# Electron cooling by easily ionised metal vapour

In an ionised sputtering discharge, electrons ionise both the process gas and the sputtered metal. The ions leave to the walls, and ionisation must replace them. This balance sets the electron temperature. The derivation below finds how far the temperature falls when a small density of metal vapour is added at fixed gas density.

## Premises and conventions

The symbol $T$ denotes the electron temperature as an energy, $T=k_BT_e$, quoted in eV. The index $j$ is $g$ for the gas and $m$ for the metal. The model rests on these premises.

1. The discharge is in a steady state, or on a plateau of the pulse during which densities and temperature are constant in time.
2. The electron density $n_e$, the neutral densities $n_g$ and $n_m$, and $T$ are uniform over the plasma volume $V$.
3. Ions are singly charged and arise by electron impact on ground-state atoms. The rate coefficient is $K_j(T)=A_j\,e^{-E_j/T}$, with a constant $A_j$ and the ionisation energy $E_j$.
4. Ions are lost at the walls alone. Species $j$, with ion density $n_{ij}$ and ion mass $M_j$, leaves at the rate $A_{\rm eff}\,n_{ij}u_j$, where $u_j=\sqrt{T/M_j}$ is its own Bohm speed. The effective area $A_{\rm eff}$ is the same for both species and does not depend on $T$.
5. The plasma is quasi-neutral, with no negative ions: $n_e=n_{ig}+n_{im}$.
6. Charge exchange between the species and ionisation by excited atoms are left out of the model.

The effective length is $d_{\rm eff}=V/A_{\rm eff}$. "Easily ionised" means $E_m<E_g$.

## A cross-section that gives the rate law

Premise 3 follows from a Maxwellian electron distribution and a simple model cross-section. Let $\varepsilon$ be the electron energy and $m_e$ the electron mass. The normalised energy distribution is

$$f(\varepsilon)=\frac{2}{\sqrt{\pi}}\,T^{-3/2}\sqrt{\varepsilon}\;e^{-\varepsilon/T}.$$

Take a cross-section that vanishes below threshold and, for $\varepsilon>E_j$, equals

$$\sigma_j(\varepsilon)=S_j\,\frac{\sqrt{E_j(\varepsilon-E_j)}}{\varepsilon},$$

where $S_j$ is a constant area. The rate coefficient is the average of cross-section times speed:

$$K_j=\int_{E_j}^{\infty}\sigma_j\sqrt{\frac{2\varepsilon}{m_e}}\,f\,d\varepsilon
=\frac{2S_j}{\sqrt\pi}\sqrt{\frac{2E_j}{m_e}}\;T^{-3/2}\int_{E_j}^{\infty}\sqrt{\varepsilon-E_j}\;e^{-\varepsilon/T}d\varepsilon .$$

The factors of $\varepsilon$ have cancelled. With $y=\varepsilon-E_j$, the last integral is $e^{-E_j/T}\int_0^\infty\sqrt y\,e^{-y/T}dy=\tfrac{\sqrt\pi}{2}T^{3/2}e^{-E_j/T}$. Hence

$$K_j=S_j\sqrt{\frac{2E_j}{m_e}}\;e^{-E_j/T},$$

which has the form of premise 3 with $A_j=S_j\sqrt{2E_j/m_e}$.

## The balance that fixes the temperature

In a steady state, the production of each ion species equals its loss:

$$V\,n_e n_jK_j=A_{\rm eff}\,n_{ij}u_j .$$

Solving for the share of species $j$ among the ions gives

$$x_j\equiv\frac{n_{ij}}{n_e}=d_{\rm eff}\,\frac{n_jK_j}{u_j}. \tag{1}$$

Quasi-neutrality requires $x_g+x_m=1$, so

$$\frac{n_gK_g}{u_g}+\frac{n_mK_m}{u_m}=\frac{1}{d_{\rm eff}}. \tag{2}$$

The electron density has dropped out. For given neutral densities and effective length, $T$ is the one unknown in equation (2).

## The gas alone

Define the ratio of rate coefficient to Bohm speed,

$$G_j(T)=\frac{K_j}{u_j}=A_j\sqrt{M_j}\;T^{-1/2}e^{-E_j/T}.$$

Its logarithm is a constant plus $-\tfrac12\ln T-E_j/T$. Differentiation gives the logarithmic slope

$$s_j(T)\equiv\frac{1}{G_j}\frac{dG_j}{dT}=\frac{E_j}{T^2}-\frac{1}{2T}=\frac{E_j-T/2}{T^2}. \tag{3}$$

The first term comes from the ionisation rate. The second comes from the Bohm speed in the denominator of $G_j$.

By equation (3), $G_g$ rises strictly for $0<T<2E_g$, and it tends to zero as $T\to0$. If $n_gG_g(2E_g)>1/d_{\rm eff}$, the gas-only balance

$$n_gG_g(T_0)=\frac{1}{d_{\rm eff}} \tag{4}$$

therefore has one solution $T_0$ below $2E_g$. This solution is the starting point. We also take $T_0<2E_m$, so that both slopes are positive at $T_0$.

## Why added metal cools the electrons

Measure the amount of metal by the ratio of the two terms in equation (2), evaluated at the starting temperature:

$$R=\left.\frac{n_mK_m/u_m}{n_gK_g/u_g}\right|_{T_0}. \tag{5}$$

With metal present and $T$ still at $T_0$, the left side of equation (2) is $(1+R)/d_{\rm eff}$, which exceeds the required value. Over $0<T\le T_0$ the left side rises strictly from zero, because both slopes are positive. It therefore equals $1/d_{\rm eff}$ at one temperature $T_1$ in this interval, and $T_1<T_0$.

The direction of the shift is thus settled for any positive metal density. Metal adds a source of ions, and the temperature falls until total production again matches the wall loss.

## The first-order shift

Hold $n_g$ and $d_{\rm eff}$ fixed and regard the solution of equation (2) as a function $T(n_m)$, with $T(0)=T_0$. The slope $s_g(T_0)$ is not zero, so the implicit function theorem makes this function smooth near $n_m=0$. Differentiating

$$n_gG_g(T)+n_mG_m(T)=\frac1{d_{\rm eff}}$$

with respect to $n_m$, and then setting $n_m=0$, gives

$$n_gG_g(T_0)\,s_g(T_0)\,\frac{dT}{dn_m}+G_m(T_0)=0 .$$

The term with the derivative of $G_m$ carries a factor $n_m$ and vanishes at this point. Solve for $dT/dn_m$ and multiply by the small metal density. The first-order shift is

$$\delta T_1=-\frac{n_mG_m(T_0)}{n_gG_g(T_0)}\,\frac1{s_g(T_0)}=-\frac{R}{s_g(T_0)} .$$

Equation (3) turns this into the main result:

$$\boxed{\;\delta T_1=-\frac{R\,T_0^2}{E_g-T_0/2}\;} \tag{6}$$

The denominator contains the gas energy $E_g$, because the gas terms supply the restoring slope at first order. The metal energy acts through $R$.

The term $-T_0/2$ makes the shift larger in magnitude. Cooling lowers the Bohm speed and hence the wall loss, so the temperature must fall further before production and loss agree.

If the gas rate has the form $K_g\propto T^q e^{-E_g/T}$ instead, its logarithmic slope gains a term $q/T$. The same steps then give equation (6) with the denominator $E_g+(q-\tfrac12)T_0$, provided that this denominator is positive.

## What makes a little metal count

Insert the rate law and the Bohm speeds into equation (5). The temperature cancels from $u_g/u_m=\sqrt{M_m/M_g}$, which leaves

$$R=\Lambda\,\frac{n_m}{n_g},\qquad
\Lambda=\frac{A_m}{A_g}\sqrt{\frac{M_m}{M_g}}\;\exp\!\left(\frac{E_g-E_m}{T_0}\right). \tag{7}$$

The factor $\Lambda$ is the leverage of a metal atom relative to a gas atom. It grows exponentially with the difference in ionisation energy, measured in units of $T_0$. A heavier metal ion also raises it, since that ion leaves more slowly.

The leverage has a direct reading. Taking the logarithm of equation (4) and differentiating at fixed $d_{\rm eff}$ gives $dT_0/d\ln n_g=-1/s_g$. A small fractional rise $R$ in gas density would therefore cause the same first-order shift as the metal. In this sense one metal atom counts as $\Lambda$ gas atoms.

## Link to the metal ion fraction

At the new temperature $T_1$, equation (1) gives the gas share of the ions as $x_g=n_gd_{\rm eff}G_g(T_1)$. Equation (4) replaces $n_gd_{\rm eff}$ by $1/G_g(T_0)$. Since $x_m=1-x_g$,

$$1-x_m=\frac{G_g(T_1)}{G_g(T_0)}=\sqrt{\frac{T_0}{T_1}}\;\exp\!\left(\frac{E_g}{T_0}-\frac{E_g}{T_1}\right). \tag{8}$$

This relation holds for any amount of metal within the premises. It ties the cooling to the metal ion fraction without using the metal's rate coefficient.

For small $R$, equation (1) gives $x_m=R\,G_m(T_1)/G_m(T_0)$, which equals $R$ to first order. Equation (6) can then be read with the metal ion fraction in place of $R$.

## The next term

The second-order term gives the leading correction to equation (6). Write $\delta=T_1-T_0$ and evaluate all slopes at $T_0$. Multiply equation (2) by $d_{\rm eff}$, expand, and keep terms up to second order in the small quantities $R$ and $\delta$:

$$s_g\delta+\tfrac12\left(s_g^2+s_g'\right)\delta^2+R+R\,s_m\delta=0,
\qquad s_g'=-\frac{2E_g}{T_0^3}+\frac1{2T_0^2}.$$

Here $G_g''/G_g=s_g^2+s_g'$ follows from differentiating $G_g'=s_gG_g$. Insert $\delta=-R/s_g+cR^2$. The terms linear in $R$ cancel, and those in $R^2$ require

$$s_gc+\frac{s_g^2+s_g'}{2s_g^2}-\frac{s_m}{s_g}=0 .$$

Setting $c=\kappa/s_g$ gives the shift to second order,

$$\delta T_2=-\frac{R\,T_0^2}{E_g-T_0/2}\,(1-\kappa R), \tag{9}$$

$$\kappa=\frac{E_m-T_0/2}{E_g-T_0/2}-\frac12+\frac{T_0\,(E_g-T_0/4)}{(E_g-T_0/2)^2}. \tag{10}$$

The leading relative correction to the linear formula is thus $-\kappa R$. The linear result requires $|\kappa R|\ll1$.

## Numerical illustration: tantalum vapour in a krypton-fed tool

Consider a model plasma whose ions have the masses of krypton and tantalum. The ionisation energies, rate prefactors and effective length are assumed, so the resulting temperatures belong to the model.

| Quantity | Gas | Metal |
|---|---:|---:|
| Ion mass, given (amu) | 83.80 | 180.95 |
| Neutral density, given (m$^{-3}$) | 10²⁰ | 5 × 10¹⁷ |
| Ionisation energy, assumed (eV) | 14 | 8 |
| Rate prefactor $A_j$, assumed (m$^3$/s) | 5 × 10⁻¹⁴ | 10⁻¹³ |

The assumed effective length is 0.1 m. The metal density is 0.50 % of the gas density.

**Step 1: starting temperature.** Solving equation (4) numerically gives $T_0=$ 2.459 eV. This lies below $2E_g$ and $2E_m$, as the derivation requires.

**Step 2: rates and speeds at $T_0$.** For the speeds, $T_0$ is converted to joules and the masses to kilograms.

| Quantity at $T_0$ | Gas | Metal |
|---|---:|---:|
| $K_j$ (m$^3$/s) | 1.68 × 10⁻¹⁶ | 3.86 × 10⁻¹⁵ |
| $u_j$ (m/s) | 1680 | 1140 |

**Step 3: metal ratio.** Equation (7) gives the leverage $\Lambda=$ 33.7, and hence $R=$ 0.169.

**Step 4: shift.** Equation (6) gives $\delta T_1=$ −0.0798 eV. With $\kappa=$ 0.232 from equation (10), the second-order shift is $\delta T_2=$ −0.0767 eV.

**Step 5: check against the full balance.** A numerical solution of equation (2) with both species gives $T_1=$ 2.382 eV, a shift of −0.0767 eV. The linear formula overstates the magnitude of this shift by 4.0 %.

The first- and second-order shifts are compared with the full solution of equation (2) as the metal density $n_m$ varies, with the gas density held at 10²⁰ m$^{-3}$, the effective length at 0.1 m, and the masses, ionisation energies and prefactors as tabulated. The linear formula increasingly overstates the cooling as metal is added. The second-order formula follows the full solution much further, but understates the cooling at the highest metal densities shown.

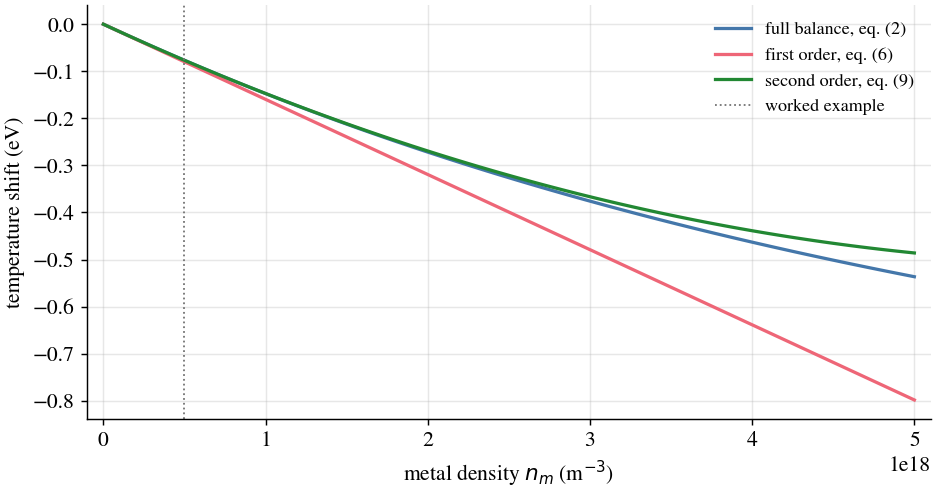

At $T_1$ the metal supplies 15.4 % of the ions, although its neutral density is 0.50 % of that of the gas. In this model, the same leverage $\Lambda$ that gives the sparse metal its large share of the ions also cools the electrons.